\section{How the scattering error of a separable pseudopotential responds to its construction}

A separable pseudopotential is made to scatter like a given potential at one or two reference energies. Generalised norm conservation fixes the order in which its error grows away from them. From this order, and from bounds on the error in a spherical-well model, we predict the sign and size of four responses in that model: to moving the reference energy, to splitting it in two, to changing the local potential, and to giving up the norm.

\subsection{Energy derivatives of the logarithmic derivative}

We use Hartree atomic units and one angular momentum $l$. Radial functions are real, include the factor $r$, and are regular at the origin. In the core $r\le R$ the Hamiltonian is $H=T+U$, with $T=-\tfrac12\,d^2/dr^2+l(l+1)/2r^2$. The operator $U$, local or not, is real, symmetric, independent of energy and confined to the core. Scalar products are integrals over the core. A prime denotes $\partial/\partial r$ and a dot $\partial/\partial\varepsilon$. Integration by parts gives
\begin{equation}
\langle a|Hb\rangle-\langle Ha|b\rangle=-\tfrac12\,(ab'-a'b)\big|_{r=R}.
\label{eq:green}
\end{equation}

Let $u(\varepsilon)$ solve $(H-\varepsilon)u=0$ with $u(R)=1$. The logarithmic derivative $L(\varepsilon)=u'(R)$ determines the phase shift once the potential outside the core is given. We exclude the Dirichlet levels of $H$, the eigenvalues whose eigenfunctions vanish at $R$, so that $u$ and $L$ are analytic in $\varepsilon$. For two solutions $u_i=u(\varepsilon_i)$, Eq.~\eqref{eq:green} gives
\begin{equation}
L(\varepsilon_2)-L(\varepsilon_1)=-2(\varepsilon_2-\varepsilon_1)\langle u_1|u_2\rangle .
\label{eq:secant}
\end{equation}
The limit $\varepsilon_2\to\varepsilon_1$ yields $\dot L$, and two differentiations yield $\dddot L=-4\langle\dot u|\dot u\rangle-4\langle u|\ddot u\rangle$. Differentiating the radial equation gives $(H-\varepsilon)\dot u=u$ and $(H-\varepsilon)\ddot u=2\dot u$. Both $\dot u$ and $\ddot u$ vanish at $R$, so Eq.~\eqref{eq:green} turns $\langle u|\ddot u\rangle$ into $2\langle\dot u|\dot u\rangle$. Hence
\begin{equation}
\dot L=-2\langle u|u\rangle,\qquad
\ddot L=-4\langle u|\dot u\rangle,\qquad
\dddot L=-12\langle\dot u|\dot u\rangle .
\label{eq:derivs}
\end{equation}

These relations also hold for a second operator $\tilde H$ of the same kind, with solution $\tilde u$ and logarithmic derivative $\tilde L$. Equation~\eqref{eq:green}, applied to $u$ and $\tilde u$ at one energy, gives the scattering error
\begin{equation}
\Delta L\equiv\tilde L-L=2\langle u|(\tilde H-H)\tilde u\rangle .
\label{eq:two}
\end{equation}

\subsection{The order of the error}

At each reference energy $\varepsilon_i$ choose a pseudo wave $\tilde u_i$ with the value and slope of $u_i$ at $R$. For a local potential $V_{\rm loc}$ define $\chi_i=(\varepsilon_i-T-V_{\rm loc})\tilde u_i$ and $B_{ij}=\langle\tilde u_i|\chi_j\rangle$. With $B$ invertible, the separable Hamiltonian and the norm defects are
\begin{equation}
\tilde H=T+V_{\rm loc}+\sum_{ij}|\chi_i\rangle(B^{-1})_{ij}\langle\chi_j|,
\qquad
Q_{ij}=\langle u_i|u_j\rangle-\langle\tilde u_i|\tilde u_j\rangle .
\label{eq:sep}
\end{equation}
Generalised norm conservation is the condition $Q_{ij}=0$ for all $i,j$. Equations~\eqref{eq:green} and \eqref{eq:secant} give
\begin{equation}
B_{ij}-B_{ji}=(\varepsilon_i-\varepsilon_j)\,Q_{ij}.
\end{equation}
The off-diagonal condition therefore makes $\tilde H$ Hermitian. Then $\tilde H\tilde u_i=\varepsilon_i\tilde u_i$, and the matched slope means $\Delta L(\varepsilon_i)=0$. By Eq.~\eqref{eq:derivs},
\begin{equation}
\Delta\dot L(\varepsilon_i)=2Q_{ii},
\label{eq:slope}
\end{equation}
so the diagonal conditions make each zero a double one:
\begin{equation}
\Delta L(\varepsilon)=C(\varepsilon)\prod_i(\varepsilon-\varepsilon_i)^2 .
\label{eq:order}
\end{equation}
Here $C$ is analytic away from the Dirichlet levels of $H$ and $\tilde H$.

For two confluent references, $\varepsilon_1=\varepsilon_2=\varepsilon_0$, the pair $u_1,u_2$ is replaced by $u,\dot u$ at $\varepsilon_0$. The pseudo waves match these in value and slope, and $\chi_2=(\varepsilon_0-T-V_{\rm loc})\tilde u_2+\tilde u_1$. Now $B_{12}-B_{21}=-Q_{11}$. When this vanishes, $(\tilde H-\varepsilon_0)\tilde u_2=\tilde u_1$, so $\tilde u_2$ is the energy derivative of the pseudo solution. By Eq.~\eqref{eq:derivs}, the conditions $Q_{11}=Q_{12}=Q_{22}=0$ match $\dot L$, $\ddot L$ and $\dddot L$. Equation~\eqref{eq:order} thus remains valid: the error is $O\big((\varepsilon-\varepsilon_0)^4\big)$ for the confluent pair, against $O\big((\varepsilon-\varepsilon_0)^2\big)$ for one projector.

\subsection{A model d resonance}

As a model for the d channel of an atom in a copper line, take $l=2$ and a spherical well of assumed radius $R=1.5$ bohr and assumed depth $V_0=4$ hartree, with zero potential outside. All numbers below belong to this model, not to copper. Energies are in hartree and logarithmic derivatives in inverse bohr unless a unit is named. In terms of spherical Bessel functions $j_l$,
\begin{equation}
L(\varepsilon)=\Lambda(\varepsilon+V_0),\qquad
\Lambda(E)=\frac1R\left[\frac{z\,j_1(z)}{j_2(z)}-2\right],\qquad z=R\sqrt{2E}.
\end{equation}
We define the resonance energy $\varepsilon_r$ by a phase shift of $\pi/2$. The outer wave is then proportional to $r$ times the spherical Neumann function $n_2$, so that
\begin{equation}
L(\varepsilon_r)=L_{\rm out}(\varepsilon_r),\qquad
L_{\rm out}(\varepsilon)=\frac1R\left[\frac{x\,n_1(x)}{n_2(x)}-2\right],\qquad x=R\sqrt{2\varepsilon}.
\label{eq:res}
\end{equation}
The root is $\varepsilon_r=0.269$, or $7.32$ eV. There $\langle u|u\rangle=0.668$ and $\dot L_{\rm out}=1.10$. The lowest Dirichlet level, set by the first zero of $j_2$, is $E_D=3.38$.

Below $E_D$ the wave has no node to remove. We choose $\tilde u_i=u_i$, which satisfies $Q_{ij}=0$, and a constant $V_{\rm loc}=g-V_0$ in the core, so that $g$ is the height of the local potential above the bottom of the well. Then $\chi_i=-gu_i$, and Eq.~\eqref{eq:sep} becomes
\begin{equation}
\tilde H=T+V_{\rm loc}-\lambda P,\qquad \lambda=g,
\label{eq:model}
\end{equation}
where $P$ is the orthogonal projector onto the reference waves. Unless stated otherwise, $g=V_0$.

\paragraph{Sign of the error.}
For $\lambda=g$ we have $\tilde H-H=g(1-P)$. Let $G=(H-\varepsilon)^{-1}$ with the Dirichlet condition at $R$. Since $\tilde u-u$ vanishes at $R$, it follows that $\tilde u=u-gG(1-P)\tilde u$. Put $y=(1-P)u$ and $A=(1-P)G(1-P)$. Then $(1-P)\tilde u=(1+gA)^{-1}y$, and Eq.~\eqref{eq:two} gives
\begin{equation}
\Delta L=2g\,\langle y|(1+gA)^{-1}|y\rangle .
\end{equation}
For $D=E_D-\varepsilon>0$ the spectrum of $A$ lies between $0$ and $1/D$. With $N=\langle y|y\rangle$ and $g>-D$,
\begin{equation}
\frac{2gN}{1+g/D}\le\Delta L\le 2gN .
\label{eq:bounds}
\end{equation}
The error has the sign of $g$. Because $1-P$ annihilates the reference waves, Newton's interpolation formula makes $y$ equal to $\prod_i(\varepsilon-\varepsilon_i)$ times a projected divided difference of $u$. Thus $C$ is smooth in the reference energies as well as in $\varepsilon$. Holding $C$ fixed, as the predictions below do, is the lowest order in the distances between these energies.

\paragraph{Closed form.}
Let $f$ solve $(T+V_{\rm loc}-\varepsilon)f=0$ with $f(R)=1$, so that $f'(R)=L_f=\Lambda(\varepsilon-V_{\rm loc})$. Write $Hu_j=\sum_iu_iK_{ij}$. For distinct references $K$ is diagonal with entries $\varepsilon_i$; for the confluent pair $K_{11}=K_{22}=\varepsilon_0$, $K_{12}=1$ and $K_{21}=0$. Inserting $\tilde u\propto f+\sum_ib_iu_i$ into $(\tilde H-\varepsilon)\tilde u=0$ gives, for any $\lambda$,
\begin{equation}
b=\lambda\,(K-\varepsilon+g-\lambda)^{-1}S^{-1}s,\qquad
\tilde L=\frac{L_f+\sum_ib_iu_i'(R)}{1+\sum_ib_iu_i(R)} .
\label{eq:closed}
\end{equation}
The overlaps $S_{ij}=\langle u_i|u_j\rangle$ follow from Eqs.~\eqref{eq:secant} and \eqref{eq:derivs}. Equation~\eqref{eq:green} supplies
\begin{equation}
s_i=\langle u_i|f\rangle=\frac{L_f-L(\varepsilon_i)}{2(\varepsilon_i-\varepsilon+g)},
\end{equation}
and the entry for $\dot u$ is the derivative of this expression with respect to $\varepsilon_i$. At $g=0$ we have $f=u$, so $N=\langle u|u\rangle-s^{\mathsf T}S^{-1}s$ with $s$ taken at $g=0$. The errors called ``calculated'' below come from Eq.~\eqref{eq:closed}.

\subsection{First change: the reference moves}

Place the reference at $\varepsilon_0=\varepsilon_r+d$ with $d=0.1$. The error at the resonance is $5.97 \times 10^{-4}$ for one projector and $7.08 \times 10^{-9}$ for the confluent pair. What happens when the offset is doubled, and when the doubled offset is reversed?

\emph{Reasoning.} By Eq.~\eqref{eq:order}, doubling multiplies the first error by $4$ and the second by $16$. Both powers are even, so reversal leaves the sign and, at fixed $C$, the size unchanged. Linearising Eq.~\eqref{eq:res} with $\tilde L$ in place of $L$ gives the displacement of the resonance,
\begin{equation}
\delta\varepsilon_r=\frac{\Delta L(\varepsilon_r)}{2\langle u|u\rangle+\dot L_{\rm out}} .
\label{eq:shift}
\end{equation}
Numerator and denominator are positive. The resonance moves up, whether the reference lies above or below it.

\emph{Calculation.} The errors at $\varepsilon_r$ are:
\begin{center}
\begin{tabular}{ccccc}
\hline
 & \multicolumn{2}{c}{one projector} & \multicolumn{2}{c}{confluent pair}\\
$\varepsilon_0-\varepsilon_r$ & predicted & calculated & predicted & calculated\\
\hline
$+2d$ & $0.00239$ & $0.00245$ & $1.13 \times 10^{-7}$ & $1.15 \times 10^{-7}$\\
$-2d$ & $0.00239$ & $0.00220$ & $1.13 \times 10^{-7}$ & $1.07 \times 10^{-7}$\\
\hline
\end{tabular}
\end{center}
The differences between prediction and calculation are the change of $C$ with $\varepsilon_0$. For the offset $+2d$, Eq.~\eqref{eq:shift} with the calculated errors predicts upward shifts of $27.4$ meV for one projector and $0.00129$ meV for the pair. Solving $\tilde L=L_{\rm out}$ gives $27.2$ meV and $0.00129$ meV.

\subsection{Second change: the pair is split}

Start from a confluent pair at $\varepsilon_r$ and move its members to $\varepsilon_r\pm\delta$. How does the error change in the window $|t|\le w$, where $t=\varepsilon-\varepsilon_r$ and $w=0.2$?

\emph{Reasoning.} Equation~\eqref{eq:order} changes from $Ct^4$ to $C(t^2-\delta^2)^2$, which is nowhere negative. For $\delta\le w$ its largest value is either $C\delta^4$ at the centre or $C(w^2-\delta^2)^2$ at the edges. The first rises with $\delta$ and the second falls, so the largest error is least when they are equal:
\begin{equation}
\delta=\frac{w}{\sqrt2},\qquad \max_{|t|\le w}\Delta L=\frac{Cw^4}{4}.
\end{equation}
At this splitting each edge error should fall to a quarter. The central error should rise from zero to a quarter of the former edge error, for which we take the mean of the two edges in order to cancel the part of $C$ linear in $t$.

\emph{Calculation.} With $\delta=0.141$ the errors are:
\begin{center}
\begin{tabular}{cccc}
\hline
$t$ & confluent & split, predicted & split, calculated\\
\hline
$-w$ & $9.54 \times 10^{-8}$ & $2.39 \times 10^{-8}$ & $2.39 \times 10^{-8}$\\
$0$ & $0$ & $2.82 \times 10^{-8}$ & $2.78 \times 10^{-8}$\\
$+w$ & $1.30 \times 10^{-7}$ & $3.26 \times 10^{-8}$ & $3.26 \times 10^{-8}$\\
\hline
\end{tabular}
\end{center}
Splitting replaces one fourth-order zero by two second-order zeros and lowers the error at both edges by the predicted factor.

\subsection{Third change: the local potential is lowered}

Keep the confluent pair at $\varepsilon_r+2d$, and lower $g$ from $V_0$ to $1$ and then to $-1$, with $\lambda=g$ throughout. What happens to the error at $\varepsilon_r$?

\emph{Reasoning.} The reference waves do not change, so $Q_{ij}=0$ and the fourth-order zero persist, and $N$ stays at $1.70 \times 10^{-8}$. The response lies in $C$. At $g=0$ the two Hamiltonians coincide. For $-D<g<0$, where $D=E_D-\varepsilon_r$, the error is negative by Eq.~\eqref{eq:bounds}, and by Eq.~\eqref{eq:shift} the resonance moves down. Equation~\eqref{eq:bounds}, with $D=3.11$, brackets the size. It also shows that reversing a positive $g<D$ multiplies $|\Delta L|$ by a factor between $1$ and $(D+g)/(D-g)$, which is $1.95$ for $g=1$.

\emph{Calculation.}
\begin{center}
\begin{tabular}{cccc}
\hline
$g$ & lower bound & upper bound & calculated $\Delta L$\\
\hline
$4$ & $5.94 \times 10^{-8}$ & $1.36 \times 10^{-7}$ & $1.15 \times 10^{-7}$\\
$1$ & $2.57 \times 10^{-8}$ & $3.39 \times 10^{-8}$ & $3.25 \times 10^{-8}$\\
$-1$ & $-5.00 \times 10^{-8}$ & $-3.39 \times 10^{-8}$ & $-3.55 \times 10^{-8}$\\
\hline
\end{tabular}
\end{center}
Each value lies within its bounds. The sign reverses with $g$, and the reversal multiplies the magnitude by $1.09$.

\subsection{Fourth change: the norm is given up}

Return to $g=V_0$ and one projector at $\varepsilon_0=\varepsilon_r+2d$, whose error at the resonance is $\Delta L_0=0.00245$. Keep $P$, but adjust the strength $\lambda$ in Eq.~\eqref{eq:model} until the resonance is back at $\varepsilon_r$. Which way must $\lambda$ move, and what error remains nearby?

\emph{Reasoning.} By Eq.~\eqref{eq:two}, a small increase $\delta\lambda$ changes $\tilde L$ by $-2\,\delta\lambda\,\langle\tilde u|P|\tilde u\rangle$. To lowest order in the offset this is the constant $-2\,\delta\lambda\,\langle u|u\rangle$. The strength must therefore rise by $\Delta L_0/2\langle u|u\rangle=0.00184$, and the error becomes
\begin{equation}
\Delta L\simeq C\left[(\varepsilon-\varepsilon_0)^2-(2d)^2\right],\qquad C=\frac{\Delta L_0}{(2d)^2}.
\end{equation}
Its zero at $\varepsilon_r$ is simple, with slope $-4Cd$. The new pseudo wave matches $u$ in value and slope at $\varepsilon_r$, so Eq.~\eqref{eq:slope} applies there and predicts the norm defect
\begin{equation}
Q\simeq-\frac{\Delta L_0}{2d}=-0.0123.
\end{equation}
The pseudo wave should hold more norm than the true wave, and the error should be positive just below $\varepsilon_r$ and negative just above.

\emph{Calculation.} Solving $\tilde L(\varepsilon_r)=L(\varepsilon_r)$ gives $\lambda-g=0.00181$, and integration of the new wave gives $Q=-0.0120$. At $\varepsilon_r-\eta$ and $\varepsilon_r+\eta$, with $\eta=0.01$, the errors are $2.45 \times 10^{-4}$ and $-2.36 \times 10^{-4}$, to be compared with $\pm2|Q|\eta=\pm2.41 \times 10^{-4}$. A single norm-conserving projector built at $\varepsilon_r$ also places the resonance correctly, and its error at $\varepsilon_r+\eta$ is $5.84 \times 10^{-6}$. The two operators agree in $L$ at the resonance, but the error of the readjusted one is of first order in $\eta$ and that of the norm-conserving one is of second order.

The error of the readjusted projector crosses zero at the resonance, whereas each norm-conserving error only touches zero at its own reference energy. The figure shows the three calculated errors against $\varepsilon-\varepsilon_r$, for $g=V_0$ and $2d=0.2$. Raising $\lambda$ by $0.00181$ lowers the curve built at $\varepsilon_r+2d$ almost rigidly, so the correct resonance is paid for with a negative error around that reference.

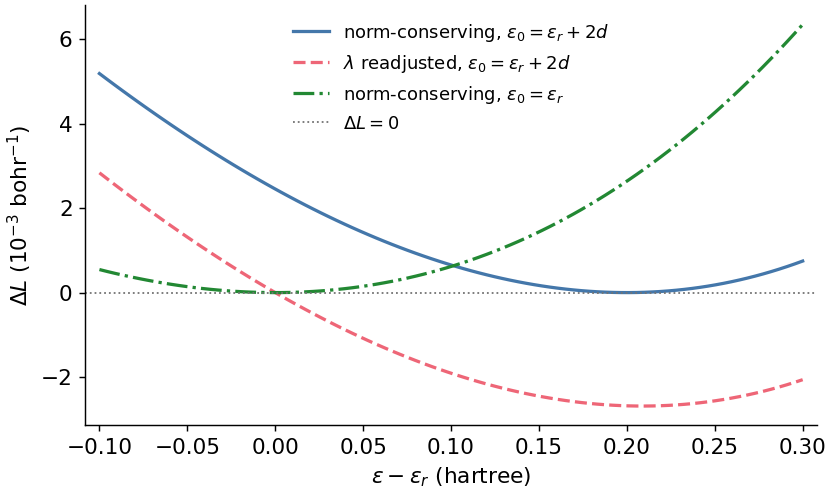

